Two switching times are enough to extract a ferroelectric's activation field $E_a$, provided that Merz's law $t=t_0e^{E_a/E}$ holds with a fixed prefactor $t_0$. The recipe is

$$E_a=\frac{\ln(t_1/t_2)}{L},\qquad L=\frac1{E_1}-\frac1{E_2},$$

where $t_1$ is the time at the lower field $E_1$ and $t_2$ the time at the higher field $E_2$. Its only settings are the two fields. Here it is applied to three sets of model times, all built with 10 MV/cm and describing no particular material: pure Merz switching, the same with a constant 14.8 ns delay, and the mean nucleation time of a schematic reversed disc, whose prefactor varies with field.

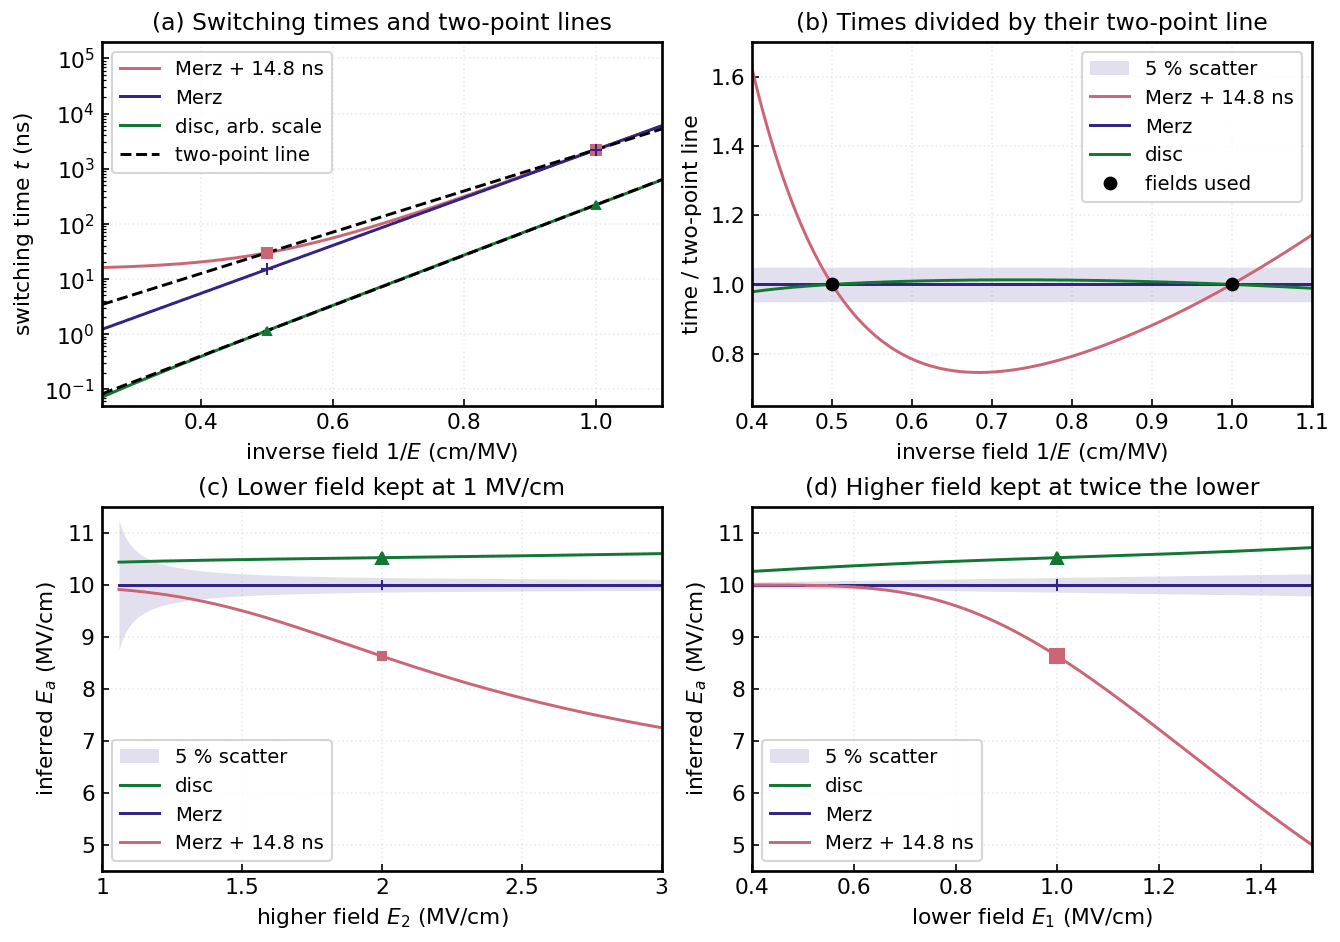

Panel (c) can be read to about 0.1 MV/cm. Multiplying each curve's distance from 10 by $L$ turns the error in $E_a$ back into an error in $\ln(t_1/t_2)$, the quantity that the times supply.

| $E_2$ (MV/cm) | $L$ (cm/MV) | salmon, $E_a$ (MV/cm) | green, $E_a$ (MV/cm) | salmon, log error | green, log error |
|---|---|---|---|---|---|
| 1.5 | 0.33 | 9.5 | 10.5 | −0.17 | +0.17 |
| 2.0 | 0.50 | 8.6 | 10.5 | −0.7 | +0.25 |
| 3.0 | 0.67 | 7.3 | 10.6 | −1.8 | +0.4 |

**The nearly level green curve hides a growing error.** Its log error more than doubles down the table, but $L$ doubles too, and the division almost cancels the growth. Dividing the green log errors by $\ln(E_2/E_1)$ gives about 0.4 in every row. Over this range the disc's prefactor therefore acts roughly like $E^{-0.4}$, and the recipe books that power law as extra activation field. Bringing the two fields together does not help: at the left end of panel (c), green still lies clearly above 10.

**The salmon error grows much faster.** It starts level with the green one in size and ends more than four times as large. The delay matters mainly through the shorter time, which falls exponentially with $1/E_2$. In the last row, $e^{1.8}\approx6$ says that the time at 3 MV/cm has been inflated about sixfold. Merz's law agrees: with $t_0=0.1$ ns the true time there is 2.8 ns, and $(2.8+14.8)/2.8\approx6.3$.

**What $E_2$ trades.** The shaded band shows the effect of independent 5 % scatter in both times, which is always 0.07 in the logarithm. Its half-width is $0.07/L$, so a wider pair of fields suppresses scatter while it lets the delay in. Find where the salmon curve leaves the band through its lower edge. Below that $E_2$, scatter is the larger of the two errors; above it, the delay is. Take the inverse of the field you found and look it up on the blue line in panel (a): the true switching time there is a little under 200 ns, more than ten times the delay. A delay can thus matter while it is still a small part of the shorter time.

**What $E_1$ trades.** In panel (d) both fields move together at a ratio of two. Towards the left, $L=1/(2E_1)$ grows and both times lengthen, so scatter and delay lose influence together. At $E_1=0.6$ MV/cm the salmon curve has practically rejoined the blue one. The price is waiting: the longer Merz time rises from 2.2 µs at 1 MV/cm to 1.7 ms. Green also improves, but slowly, because a power-law prefactor contributes an error roughly proportional to $E_1$ rather than one that dies exponentially.

**What a third time would reveal.** Panel (b) divides each set of times by the line through its own two points. Choose a field between the black dots and compare the two departures with the 5 % band. One extra measurement there would expose the delay easily. The disc would pass as a straight Merz line, with its activation field still about 5 % too high. A good straight-line fit at this scatter therefore does not certify a fixed prefactor.